# The constant prefactor behind thermal negative differential resistance

A memory cell whose conductance is thermally activated can heat itself into a region where its voltage falls while its current rises. With a temperature-independent conductance prefactor, this requires $E_a>4kT_0$, where $E_a$ is the activation energy, $T_0$ the ambient temperature and $k$ Boltzmann's constant. In a model of nearest-neighbour hopping at low field, with constant carrier density and constant attempt frequency, the prefactor varies as $1/T$ and the requirement becomes $E_a>(3+2\sqrt2)\,kT_0$. This page derives both conditions and applies them to a model of a TiO2 cell at elevated ambient.

## The result with a constant prefactor

The premises are:

- The cell has one temperature $T$ and is in steady state.
- The heat flow to the ambient is $(T-T_0)/R_{th}$, with a constant thermal resistance $R_{th}$.
- At fixed $T$ the cell is ohmic, $I=G(T)V$.
- The conductance is $G=G_0\exp(-E_a/kT)$, with constant $E_a>0$ and constant $G_0$.

Joule heating balances the heat flow, so $T-T_0=R_{th}GV^2$. Hence

$$V^2=\frac{T-T_0}{R_{th}G_0}\,e^{E_a/kT},\qquad \frac{d\ln V^2}{dT}=\frac{1}{T-T_0}-\frac{E_a}{kT^2}.$$

The derivative vanishes when $kT^2=E_a(T-T_0)$. The two roots are

$$T_\pm=\frac{E_a}{2k}\left[1\pm\sqrt{1-\frac{4kT_0}{E_a}}\right].$$

For $E_a>4kT_0$ they are real and distinct. The voltage rises from $T_0$ to $T_-$, falls from $T_-$ to $T_+$, and rises again beyond $T_+$. The turnover temperature $T^*=T_-$ is therefore a local voltage maximum, and $T_+$ is a local minimum.

The current obeys $I^2=G(T-T_0)/R_{th}$. Both factors grow with $T$, so $I$ rises along the whole curve. Between $T_-$ and $T_+$ this gives $dV/dI<0$. Each current belongs to one voltage, while some voltages belong to three currents: the characteristic is S-type.

## Where the assumption enters

The assumption under examination is that $G_0$ does not depend on temperature. It enters when $\ln G$ is differentiated: the term $E_a/kT^2$ is then the whole of $d\ln G/dT$.

A hopping model shows what can be missing. Let $n$ carriers per volume, each of charge magnitude $q$, hop between neighbouring sites a distance $a$ apart. The carriers are dilute and independent, and $n$ and the attempt frequency $\nu$ are constant. A field $F$ lowers the barrier for a forward hop by $qFa/2$ and raises it for a backward hop by the same amount. The current density is

$$j=nqa\nu\,e^{-E_a/kT}\,2\sinh\frac{qFa}{2kT}.$$

To first order in $F$ this becomes

$$j=\frac{nq^2a^2\nu}{kT}\,e^{-E_a/kT}\,F.$$

The factor $1/T$ comes from the bias of the hops: a given field changes the balance between forward and backward hops less when $kT$ is larger. The conductance of a cell of fixed geometry inherits this factor.

## Derivation with a variable prefactor

Both cases are covered by

$$G=G_0\left(\frac{T_0}{T}\right)^{s}e^{-E_a/kT},\qquad 0\le s\le1.$$

Here $s=0$ is the constant prefactor and $s=1$ is the hopping model. Intermediate values serve as an expansion parameter. All other premises stay as they were.

Define $\theta=T/T_0$ and $\epsilon=E_a/kT_0$. The heat balance gives

$$V^2=\frac{T_0}{R_{th}G_0}\,(\theta-1)\,\theta^{s}\,e^{\epsilon/\theta},$$

$$\frac{d\ln V^2}{d\theta}=\frac{1}{\theta-1}+\frac{s}{\theta}-\frac{\epsilon}{\theta^2}.$$

The new term $s/\theta$ is positive, so it opposes the fall of the voltage.

The current still rises with temperature. Its logarithmic derivative is

$$\frac{d\ln I^2}{d\theta}=\frac{1}{\theta-1}-\frac{s}{\theta}+\frac{\epsilon}{\theta^2},$$

and $1/(\theta-1)>1/\theta\ge s/\theta$ for $\theta>1$. A falling voltage therefore still means negative differential resistance.

The voltage falls at a given $\theta>1$ if and only if

$$\epsilon>f(\theta),\qquad f(\theta)=\frac{\theta^2}{\theta-1}+s\theta.$$

With $u=\theta-1$,

$$f=2+s+(1+s)u+\frac1u .$$

The last two terms have their minimum at $u=1/\sqrt{1+s}$, where their sum is $2\sqrt{1+s}$. A region of negative differential resistance exists if and only if $\epsilon$ exceeds this minimum of $f$:

$$\boxed{\;\frac{E_a}{kT_0}>\epsilon_c(s)=\left(1+\sqrt{1+s}\right)^2\;}$$

At $s=0$ the threshold is 4. At $s=1$ it is $3+2\sqrt2$, or 5.83.

### First correction to the threshold

Expansion in $s$ gives

$$\epsilon_c=4+2s-\frac{s^2}{4}+\dots$$

The first correction is $2s$, and its origin can be read from $f$. At $s=0$ the minimum lies at $\theta=2$, and the added term $s\theta$ has the value $2s$ there. The movement of the minimum itself contributes from second order onward, because $f$ is stationary at its minimum.

The same term has a meaning in an Arrhenius plot. The local activation energy, defined as $kT^2\,d\ln G/dT$, is

$$E_{loc}(T)=E_a-skT.$$

At the threshold temperature $2T_0$ of the uncorrected problem, the prefactor has removed $2s\,kT_0$ from it. The barrier must be larger by this amount, to first order in $s$.

### First correction to the turnover temperature

Setting the voltage derivative to zero gives

$$(1+s)\theta^2-(\epsilon+s)\theta+\epsilon=0.$$

Let $\theta_0=T^*/T_0$ be the lower root at $s=0$, and let $r=\sqrt{1-4/\epsilon}$. Differentiating the equation with respect to $s$ at $s=0$ gives

$$(2\theta_0-\epsilon)\frac{d\theta}{ds}=-\theta_0(\theta_0-1).$$

Now $2\theta_0-\epsilon=-\epsilon r$ and $\theta_0-1=\theta_0^2/\epsilon$. Therefore

$$\theta=\theta_0+s\,\frac{\theta_0^3}{\epsilon^2 r}+O(s^2).$$

The voltage maximum moves to higher temperature. The coefficient diverges as $\epsilon$ approaches 4 from above, because $r$ goes to zero while $\theta_0$ goes to 2.

## Size in the model TiO2 cell

The model cell has an assumed activation energy of 0.12 eV and an ambient of 330 K. The numbers below belong to this model. They do not depend on $R_{th}$ or $G_0$, which set only the scales of voltage and current.

The control ratio is $\epsilon=$ 4.22. It lies above 4 but below 5.83. The constant prefactor therefore predicts negative differential resistance, and the hopping prefactor removes it completely.

The plot below shows $f(T/T_0)$ for both prefactors at an ambient of 330 K, with the cell's $\epsilon$ as a horizontal line; the voltage falls wherever a curve lies below this line. The curve for the constant prefactor does so between 537 K and 855 K, while the hopping curve stays above the line throughout.

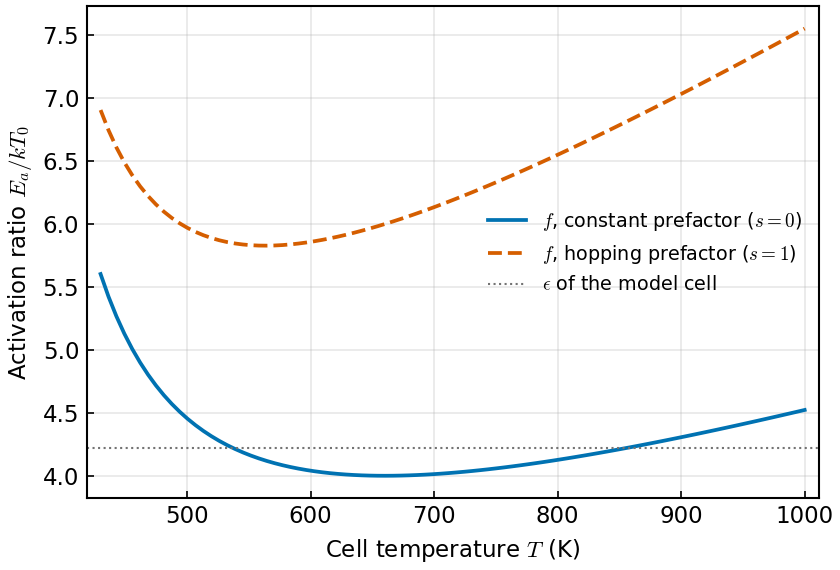

The ambient below which negative differential resistance exists is $T_{0,max}=E_a/(k\epsilon_c)$:

| Prefactor treatment | Threshold $\epsilon_c$ | $T_{0,max}$ (K) |
|---|---|---|
| Constant, $s=0$ | 4 | 348 |
| First correction, $s=1$ | 6 | 232 |
| Full hopping result, $s=1$ | 5.83 | 239 |

The first correction raises the threshold by half its original value. It overshoots the full threshold at $s=1$ by 2.9%.

### How much prefactor variation the cell tolerates

Solving $\epsilon=\epsilon_c(s)$ gives the exponent at which the negative region disappears:

$$s_c=\epsilon-2\sqrt{\epsilon}.$$

For this cell $s_c=$ 0.111. The first-order estimate $(\epsilon-4)/2$ gives 0.110. The hopping value $s=1$ lies far beyond both.

The turnover temperature shows the same limit. The next table uses two assumed trial exponents, 0.05 and 0.1, besides the end points.

| $s$ | Maximum, first order (K) | Maximum, full (K) | Minimum, full (K) |
|---|---|---|---|
| 0 | 537 | 537 | 855 |
| 0.05 | 555 | 559 | 783 |
| 0.1 | 572 | 602 | 694 |
| 1 | 888 | none | none |

The maximum and minimum approach each other as $s$ grows, and they merge at $s_c$. The first-order entry at $s=1$ is not a turnover temperature: it even lies above the uncorrected voltage minimum. The expansion of $T^*$ cannot be continued to $s=1$ here, because the maximum it follows has ceased to exist. The threshold $\epsilon_c(s)$ remains defined at $s=1$ and decides the question.

### The voltage change behind the result

With the constant prefactor, the voltage falls by 1.7% between $T_-$ and $T_+$. The hopping prefactor multiplies the ratio of the voltages at these two temperatures by $\sqrt{T_+/T_-}$, which is 1.26. The voltage then rises by 24% over the same interval. A power of $T$ beside an exponential decides the sign because the exponential and the heat-flow factor nearly cancel in this cell.

## Which activation energy to insert

The parameter $E_a$ in the boxed condition is the hopping barrier. For $s=1$ it is the slope of $-\ln(GT)$ against $1/kT$. The slope of $-\ln G$ against $1/kT$ is instead $E_{loc}=E_a-kT$.

Suppose that the assumed 0.12 eV denotes $E_{loc}$ at the ambient temperature. The barrier is then larger by $kT_0$, namely 0.148 eV, and the control ratio becomes 5.22. This is still below 5.83. Under either reading, the hopping model has no negative differential resistance at 330 K.

To apply the condition to another cell that meets the same premises, first fix $s$ from the transport model, then obtain $E_a$ from a plot of $\ln(GT^s)$ against $1/kT$, and compare $E_a/kT_0$ with $(1+\sqrt{1+s})^2$.